# Hydrogen passivation of Mg-doped GaN at the growth temperature

**Conventions and premises.** The hole density is $p$, the electron density $n$, the Mg acceptor density $N_A$, and the density of dissolved protons $[\mathrm H]$. Gas pressures are written $P$, with standard pressure $P^\circ$. Every acceptor is ionised, all dissolved hydrogen is unpaired H$^+$, and the solid is in equilibrium with H$_2$ at its surface. The passivation fraction is $\theta=[\mathrm H]/N_A$, the share of the acceptor charge that protons balance at the growth temperature $T$.

## Problem 1. The equilibrium constant

Protons occupy a small part of $N_s$ equivalent sites per volume. The valence band is parabolic and isotropic with mass $m_h$, and the holes are nondegenerate. Derive the constant $K$ of

$$\tfrac12\,\mathrm H_2+h^+\rightleftharpoons \mathrm H^+ ,\qquad K=\frac{[\mathrm H]}{p\,\sqrt{P_{\mathrm H_2}/P^\circ}} .$$

**Solution.** Let $g_{\mathrm H}$ be the free energy of one proton in the solid without its configurational part. Ideal mixing on the sites and the ideal gas law give

$$\mu_{\mathrm H^+}=g_{\mathrm H}+k_BT\ln\frac{[\mathrm H]}{N_s},\qquad
\tfrac12\mu_{\mathrm H_2}=\tfrac12\mu^\circ_{\mathrm H_2}+\tfrac12k_BT\ln\frac{P_{\mathrm H_2}}{P^\circ}.$$

Adding a hole removes an electron, so $\mu_h=-E_F$. For nondegenerate holes,

$$p=N_v\,e^{-(E_F-E_v)/k_BT},\qquad N_v=2\left(\frac{m_hk_BT}{2\pi\hbar^2}\right)^{3/2},$$

hence $\mu_h=-E_v+k_BT\ln(p/N_v)$. Equilibrium requires $\tfrac12\mu_{\mathrm H_2}+\mu_h=\mu_{\mathrm H^+}$. Collecting the logarithms gives

$$\boxed{K=\frac{N_s}{N_v}\,e^{-\Delta g/k_BT}},\qquad \Delta g=g_{\mathrm H}+E_v-\tfrac12\mu^\circ_{\mathrm H_2}.$$

The Fermi level has cancelled. $K$ is dimensionless and depends on $T$ and on the choice of $P^\circ$, but not on $N_A$.

## Problem 2. Charge balance

Electrons are neglected. Find $\theta$ and its response to the hydrogen pressure.

**Solution.** Define

$$r=K\sqrt{P_{\mathrm H_2}/P^\circ},\qquad [\mathrm H]=r\,p .$$

Neutrality reads $p+[\mathrm H]=N_A$, so $p=N_A/(1+r)$ and

$$\boxed{\theta=\frac{[\mathrm H]}{N_A}=\frac{K\sqrt{P_{\mathrm H_2}/P^\circ}}{1+K\sqrt{P_{\mathrm H_2}/P^\circ}}} .$$

The acceptor density cancels because both positive species scale with it. The logarithmic slope at fixed $T$ is

$$\frac{d\ln\theta}{d\ln P_{\mathrm H_2}}=\frac{1}{2(1+r)}=\frac{1-\theta}{2}.$$

Half passivation, $\theta=1/2$, requires $r=1$, or $P_{\mathrm H_2}=P^\circ/K^2$.

## Problem 3. Thermally generated electrons

Keep the electrons, with $np=n_i^2$. Find the condition under which $\theta$ remains independent of $N_A$.

**Solution.** Neutrality becomes $p+rp=N_A+n_i^2/p$, that is

$$(1+r)p^2-N_Ap-n_i^2=0 .$$

The product of the roots is negative, so one root is positive. Multiplying it by $r/N_A$ gives

$$\theta=\frac{r}{1+r}\;\frac{1+\sqrt{1+4z}}{2},\qquad z=(1+r)\frac{n_i^2}{N_A^2}.$$

For small $z$ the second factor is $1+z+O(z^2)$. The result of Problem 2 therefore requires $z\ll1$, which sets a lower bound on the acceptor density: $N_A\gg n_i\sqrt{1+r}$.

## Problem 4. Fermi statistics of the holes

Neglect electrons again, but drop the nondegenerate approximation. Find the first correction to $\theta$ in $\nu=N_A/N_v$.

**Solution.** With $\eta=(E_v-E_F)/k_BT$ the hole density is

$$p=N_v\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{e^{x-\eta}+1}
=N_v\left(e^\eta-\frac{e^{2\eta}}{2^{3/2}}+\dots\right),\qquad \eta<0 .$$

The series follows by expanding the Fermi function in powers of $e^{\eta-x}$ and integrating term by term. The proton density follows from the equilibrium of Problem 1 with $\mu_h=-E_v+k_BT\eta$:

$$[\mathrm H]=r\,N_v\,e^\eta .$$

Inverting the series gives $e^\eta=(p/N_v)\left[1+p/(\sqrt8\,N_v)+\dots\right]$. Since $p=(1-\theta)N_A$,

$$\frac{\theta}{1-\theta}=r\left[1+\frac{(1-\theta)\nu}{\sqrt8}+O(\nu^2)\right].$$

Write $\theta=\theta_0+\delta\theta$ with $\theta_0=r/(1+r)$. The left side changes by $\delta\theta/(1-\theta_0)^2$ to first order, and $1-\theta_0=1/(1+r)$. Therefore

$$\frac{\delta\theta}{\theta_0}=\frac{\nu}{\sqrt8\,(1+r)^2}.$$

The correction is positive: degeneracy raises the chemical potential of the holes at a given density and so favours their replacement by protons. Since $r>0$, it is smaller than $\nu/\sqrt8$, so $N_A\ll N_v$ is a sufficient condition for neglecting it.

## Problem 5. Hydrogen from ammonia cracking

The feed contains a mole fraction $y$ of NH$_3$, the rest being N$_2$. A fraction $\alpha$ of the ammonia cracks by

$$\mathrm{NH_3}\rightarrow\tfrac12\mathrm N_2+\tfrac32\mathrm H_2 .$$

The total pressure $P$ is fixed, the gas is ideal and well mixed, and metal precursors are left out of the gas balance. Find $P_{\mathrm H_2}$.

**Solution.** One mole of feed becomes

- NH$_3$: $y(1-\alpha)$
- N$_2$: $1-y+\alpha y/2$
- H$_2$: $3\alpha y/2$

The total is $1+\alpha y$, so

$$\boxed{P_{\mathrm H_2}=P\,\frac{3\alpha y}{2(1+\alpha y)}} .$$

Its derivative with respect to $\alpha$ is $3yP/[2(1+\alpha y)^2]>0$. The largest hydrogen pressure from this feed is thus reached at $\alpha=1$.

## Problem 6. GaN:Mg grown in nitrogen carrier gas

A layer with $N_A=$ 2 × 10¹⁹ cm$^{-3}$ grows at 1300 K and a total pressure of 20 kPa. The feed has $y=$ 0.3, and $P^\circ=$ 100 kPa. The model of GaN:Mg uses these assumed parameters:

- cracked fraction $\alpha=$ 0.2
- hole mass $m_h=$ 1.5 electron masses
- site density $N_s=$ 4 × 10²² cm$^{-3}$
- reaction free energy $\Delta g=$ 0.4 eV at the growth temperature
- intrinsic density $n_i=$ 10¹⁵ cm$^{-3}$ at the growth temperature

(a) Calculate $\theta$ and the remaining hole density.
(b) Check the approximations.
(c) Decide whether more complete cracking can bring $\theta$ to one half.

**Solution.**

**(a)** The cracked ammonia supplies $P_{\mathrm H_2}=$ 1.70 kPa. The band has $N_v=$ 4.16 × 10²⁰ cm$^{-3}$, which gives $K=$ 2.71 and $r=$ 0.353. Hence

$\theta=r/(1+r)=$ **0.261**.

Protons balance 26.1 % of the acceptor charge. The hole density at the growth temperature is $p=(1-\theta)N_A=$ 1.48 × 10¹⁹ cm$^{-3}$.

**(b)** The relative correction for electrons is $z=$ 3.4 × 10⁻⁹, and the first-order one for Fermi statistics is 0.93 %. The protons fill a fraction 1.3 × 10⁻⁴ of their sites, consistent with dilute mixing.

Solving neutrality numerically with the full Fermi integral, without electrons, at the same $T$ and $P_{\mathrm H_2}$ gives:

| $N_A$ (cm$^{-3}$) | $\theta$ |
|---|---|
| 2.00 × 10¹⁷ | 0.2608 |
| 2.00 × 10¹⁸ | 0.2610 |
| 2 × 10¹⁹ | 0.2632 |

The nondegenerate formula gives 0.2607 for all three rows. The values approach it as $N_A/N_v$ falls, as Problem 4 requires.

**(c)** Half passivation needs $P^\circ/K^2=$ 13.7 kPa of hydrogen. Complete cracking supplies 6.92 kPa, which is less. Since $\theta$ rises with $P_{\mathrm H_2}$ and $P_{\mathrm H_2}$ rises with $\alpha$, no cracked fraction brings this model layer to one half under the stated feed, temperature and total pressure. The upper limit, at $\alpha=1$, is $\theta=$ 0.416.

How close does more complete cracking bring the layer to half passivation? The figure shows the nondegenerate $\theta$ against $\alpha$ at 1300 K, a total pressure of 20 kPa and $y=$ 0.3, with the other model parameters as in the list above. The curve rises steeply at small $\alpha$, then flattens, and it is still below the line $\theta=1/2$ when all the ammonia is cracked.

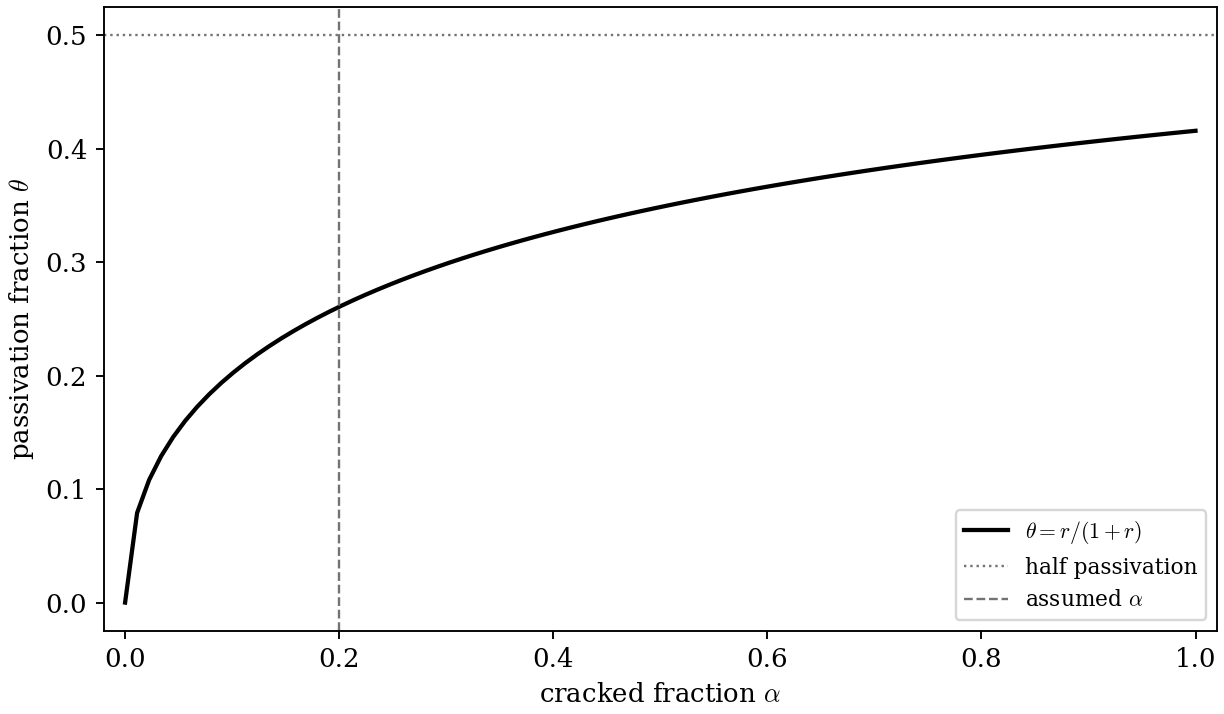

